\textbf{Question.} A gate-defined constriction in a semiconductor two-dimensional electron gas passes one spin-resolved channel. I can drive one contact with a train of Lorentzian pulses or with an offset sine, each sending one electron per period towards the constriction. How do the excess noise and the energy scale with pulse width, sine amplitude and temperature, and where are the crossovers? My period is $T=$ 200 ps, the pulse half-width is $w=$ 15 ps, and I can work at 0.01 K or 0.03 K.

\textbf{Answer.} At zero temperature the Lorentzian train has no excess noise at any width, while the sine creates holes. At finite temperature both have excess noise, and for your pulse width and a sine whose amplitude equals its offset ($z=1$ below) their order reverses between your two temperatures.

\textbf{1. Dimensionless groups}

Take a model with non-interacting electrons and an energy-independent transmission $D$, assumed to be 0.5. The other contact is grounded and both are at temperature $\Theta$. Let $e>0$, let $eV(t)$ be the energy given to incoming electrons, and set $\nu=1/T$, $\Omega=2\pi\nu$. The drive multiplies each incoming state by
\begin{equation}
e^{-i\phi(t)}=\sum_l p_l e^{-il\Omega t},\qquad \dot\phi=eV/\hbar,\qquad P_l=|p_l|^2 ,
\end{equation}
so $P_l$ is the probability of gaining energy $lh\nu$. Photon-assisted noise theory gives the single-sided zero-frequency noise. Subtracting the noise of a constant bias $h\nu/e$, which carries the same mean current, leaves
\begin{equation}
\Delta S=2e^2\nu D(1-D)\,X,\qquad
X=\sum_l P_l\, l\coth\frac{l}{2\theta}-\coth\frac{1}{2\theta},\qquad \theta=\frac{k_B\Theta}{h\nu},
\end{equation}
where the $l=0$ term means $2\theta P_0$. Thus $D$ enters through the prefactor, and $X$ depends on $\theta$ and one shape parameter: $w/T$ for the pulses, or $z$, the sine amplitude in units of $h\nu/e$.

At $\Theta=0$, a gain $l>0$ lifts $l$ electrons per period above the Fermi level, and $l<0$ makes $|l|$ holes. Hence $N_e-N_h=\sum_l lP_l$, which is the mean of $eV/h\nu$ and equals 1. Therefore $X=N_e+N_h-1=2N_h$.

The excitations from a gain $l$ are spread uniformly over energies from 0 to $|l|h\nu$, so the energy per period is
\begin{equation}
W=\tfrac12 h\nu\sum_l l^2P_l .
\end{equation}

\textbf{2. Pulse width}

For one pulse, $eV=2\hbar w/(t^2+w^2)$ gives
\begin{equation}
e^{-i\phi}=\frac{t+iw}{t-iw}=1-\int_0^\infty 2w\,e^{-\omega w}e^{-i\omega t}\,d\omega .
\end{equation}
The factor is analytic in the lower half-plane, so energy is gained and never lost: there is no hole. Summing over the filled states gives the electron density $(2w/\hbar)e^{-2\varepsilon w/\hbar}$ at energy $\varepsilon>0$. It integrates to one electron, with mean energy $\hbar/2w$.

For the train, multiply the factors of all pulses in pairs symmetric about $t=0$. With $u=e^{-i\Omega t}$ and $a=e^{-2\pi w/T}$,
\begin{equation}
e^{-i\phi}=\frac{\sin[\pi(t+iw)/T]}{\sin[\pi(t-iw)/T]}=\frac{a-u}{1-au}.
\end{equation}
Expanding in $u$ gives
\begin{equation}
P_0=a^2,\qquad P_l=(1-a^2)^2a^{2l-2}\ (l\ge1),\qquad P_{l<0}=0 .
\end{equation}
Hence $\sum_l|l|P_l=1$ and $X=0$ at $\Theta=0$ for every $w$. The energy does depend on $w$:
\begin{equation}
W=\frac{h\nu}{2}\coth\frac{2\pi w}{T}\simeq
\begin{cases}
\dfrac{\hbar}{2w}\left[1+\dfrac13\left(\dfrac{2\pi w}{T}\right)^2\right], & w\ll T,\\
\dfrac{h\nu}{2}\,(1+2a^2), & w\gg T.
\end{cases}
\end{equation}
The leading terms meet at $w=T/2\pi$, here 31.8 ps, so your pulses are on the narrow side.

\textbf{3. Sine amplitude}

For $eV=h\nu(1+z\cos\Omega t)$, the Bessel expansion gives $P_l=J_{l-1}(z)^2$ and $N_h=\sum_{l\ge1}l\,J_{l+1}^2$. To sum this, let $M=\sum_{l\ge1}lJ_l^2$. The Bessel recurrences give $M'=\sum_{l\ge0}J_lJ_{l+1}$ and $M=zM'-\tfrac z2J_0J_1$, hence $(M/z)'=J_0J_1/2z$. Integrating with $M\simeq z^2/4$ at small $z$, and using $N_h=M-\sum_{l\ge1}J_l^2$,
\begin{equation}
N_h=\frac{z^2}{2}(J_0^2+J_1^2)-\frac z2J_0J_1-\frac{1-J_0^2}{2}.
\end{equation}
The power series and the large-argument forms of $J_0,J_1$ then give
\begin{equation}
N_h\simeq\frac{z^4}{64}\left(1-\frac{z^2}{9}\right)\ (z\ll1),\qquad
N_h\simeq\frac z\pi-\frac12\ (z\gg1).
\end{equation}
The leading terms $z^4/64$ and $z/\pi$ meet at $z=(64/\pi)^{1/3}$, or 2.73.

At $z=1$ the voltage touches zero without changing sign, yet $N_h=$ 0.0140. Holes therefore do not require a negative voltage.

Wide pulses show what the sine lacks. Their voltage is $eV=h\nu(1+2a\cos\Omega t+2a^2\cos2\Omega t+\dots)$. The first harmonic alone is a sine with $z=2a$ and has hole amplitude $p_{-1}\simeq a^2/2$. The second harmonic adds $-a^2/2$ and cancels it to this order.

\textbf{4. Temperature}

For a fixed drive and $\theta\ll1$, $l\coth(l/2\theta)$ differs from $|l|$ by exponentially small terms except at $l=0$. For $\theta$ large compared with the values of $l$ that contribute, it is $2\theta+l^2/6\theta$ to leading orders. So
\begin{equation}
X\simeq 2N_h+2\theta P_0\quad\text{(cold)},\qquad
X\simeq\frac{\sum_l l^2P_l-1}{6\theta}\quad\text{(hot)}.
\end{equation}

Narrow pulses, $w\ll T$, have an intermediate regime. There the thermal terms with $l\ge1$ are of second order in $wk_B\Theta/\hbar$, leaving $X\simeq1+2\theta a^2-\coth(1/2\theta)$. The three regimes are:

\begin{tabular}{ll}
Range & $X$ for narrow pulses\\
\hline
$k_B\Theta\ll h\nu$ & $2\theta\,(1-4\pi w/T)$\\
$h\nu\ll k_B\Theta\ll\hbar/w$ & $1-4wk_B\Theta/\hbar-h\nu/6k_B\Theta$\\
$k_B\Theta\gg\hbar/w$ & $(\hbar/6wk_B\Theta)(1-2\pi w/T)$
\end{tabular}

Neighbouring leading terms meet at $k_B\Theta=h\nu/2$ and $k_B\Theta=\hbar/6w$.

Now compare with the sine at $z=1$, for which $\sum_l l^2P_l=3/2$. Equating the cold forms gives
\begin{equation}
\theta_*=\frac{N_h}{a^2-J_1(1)^2},\qquad a>J_1(1).
\end{equation}
Below $\theta_*$ the pulses have less excess noise; above it, within the cold regime, they have more. In the hot regime the pulses have more when $a^2>1/5$, that is $w<T\ln5/4\pi$. The same condition makes $W$ larger for the pulses, because both quantities depend on $\sum_l l^2P_l$.

Your pulses and the sine at $z=1$ are compared here by their excess noise $X$, computed from the full sums as a function of temperature for $T=$ 200 ps and $w=$ 15 ps. Towards low temperature the pulse curve keeps falling while the sine levels off at $2N_h$, and the two cross between your two working temperatures. Both curves pass through a maximum and then fall in the hot regime, where the pulses stay the noisier drive.

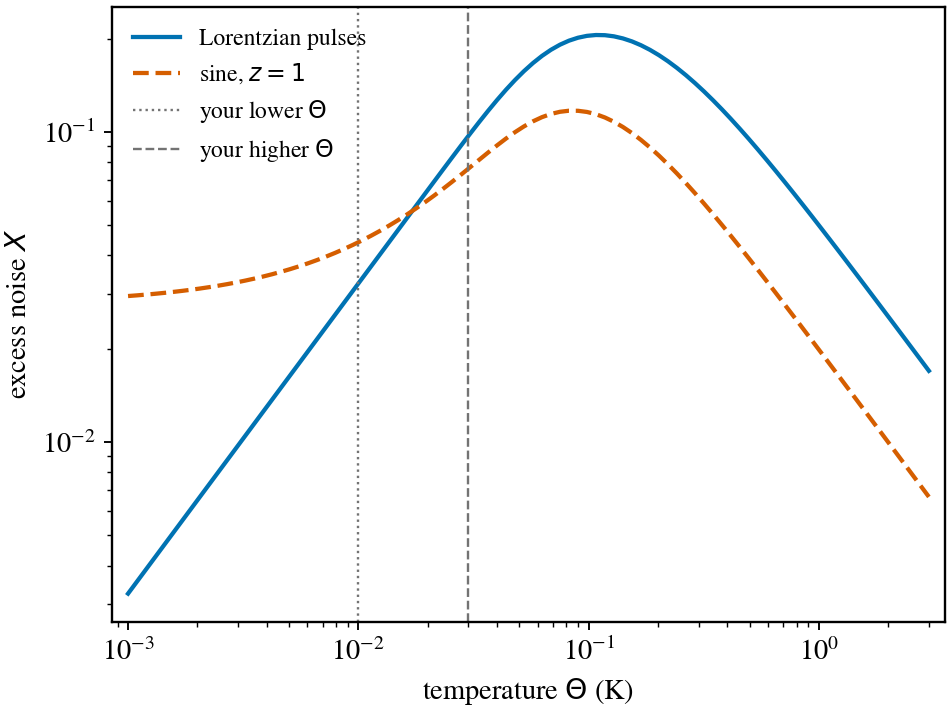

\textbf{5. Your numbers}

Here $h\nu=$ 0.0207 meV and $a^2=$ 0.390. The energy per period is 0.0235 meV for the pulses and 0.0155 meV for the sine at $z=1$. The two would be equal at $w=$ 25.6 ps. The full sums for $X$ give:

\begin{tabular}{lll}
$\Theta$ & pulses & sine, $z=1$\\
\hline
0 & 0 & 0.0280\\
0.01 K & 0.0325 & 0.0441\\
0.03 K & 0.0970 & 0.0761
\end{tabular}

With the assumed $D$, multiply $X$ by 6.42 × 10⁻²⁹ A$^2$/Hz to get $\Delta S$. The crossover $\theta_*$ lies at 0.0171 K. To see the sine at $z=1$ noisier than your pulses in this model, use the lower of your two temperatures.